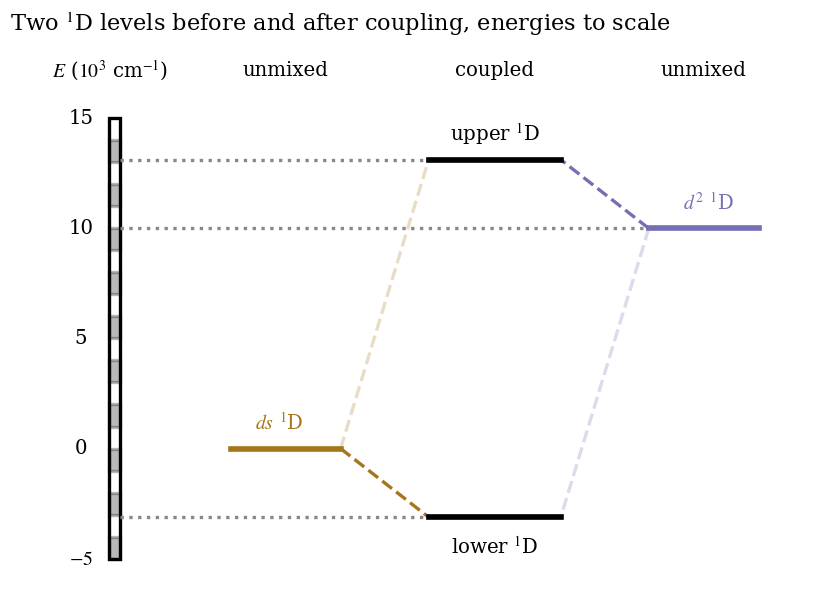

How much $d^2$ character does the lower $^1$D level contain? The drawing shows only energies, but two readings are enough to find out.

The levels belong to a model atom with two active electrons. The $ds$ and $d^2$ configurations each supply one $^1$D state, and electron repulsion couples them. The orbitals are simple model functions, not those of a particular element, and all other configurations are left out.

**The relation.** Let the lower black level lie a distance $a$ below zero and the upper one a distance $b$ above it. If the lower state has $d^2$ weight $w$, its $ds$ weight is $1-w$. With only two states, the upper one must hold the remaining $ds$ weight, $w$. The mean energy of the pure $ds$ state is therefore

$$(1-w)(-a)+w\,b=0,\qquad w=\frac{a}{a+b}.$$

This is a lever rule: the brown level divides the distance between the two black levels, and the short arm, as a fraction of the whole, is the admixture.

**The readings.** Each block of the scale is $1000\ \text{cm}^{-1}$ high. The lower dotted line runs just below a block edge, at $a=3.1\pm0.2$ in units of $10^3\ \text{cm}^{-1}$. Follow the top dotted line to the scale to read $b$, with the same uncertainty. Then

$$w=0.19\pm0.01 .$$

The error stays small because the reading error in $a$ is divided by the whole distance between the black levels, $a+b$, which is large compared with it. An error in $b$ matters even less: its effect on $w$ is smaller than that of an equal error in $a$ by the factor $a/b$.

**What the weight reveals.** The purple level lies $10$ units above the brown one, so a $d^2$ share of $0.19$ by itself *raises* the mean energy by $1.9$. Yet the lower state ends up at $-3.1$. The difference must come from the cross term between the two components, the part of the energy that exists only because they are superposed:

$$-3.1-1.9=-5.0,$$

with an uncertainty of about $0.3$. The state pays $1900\ \text{cm}^{-1}$ for its share of the higher configuration and gains about $5000\ \text{cm}^{-1}$ from the coupling.

In the upper state the weights are exchanged and the cross term changes sign. Its energy should be $0.81\times10+5.0$. Compare that sum with your value of $b$: agreement within the reading error shows that your two readings are consistent.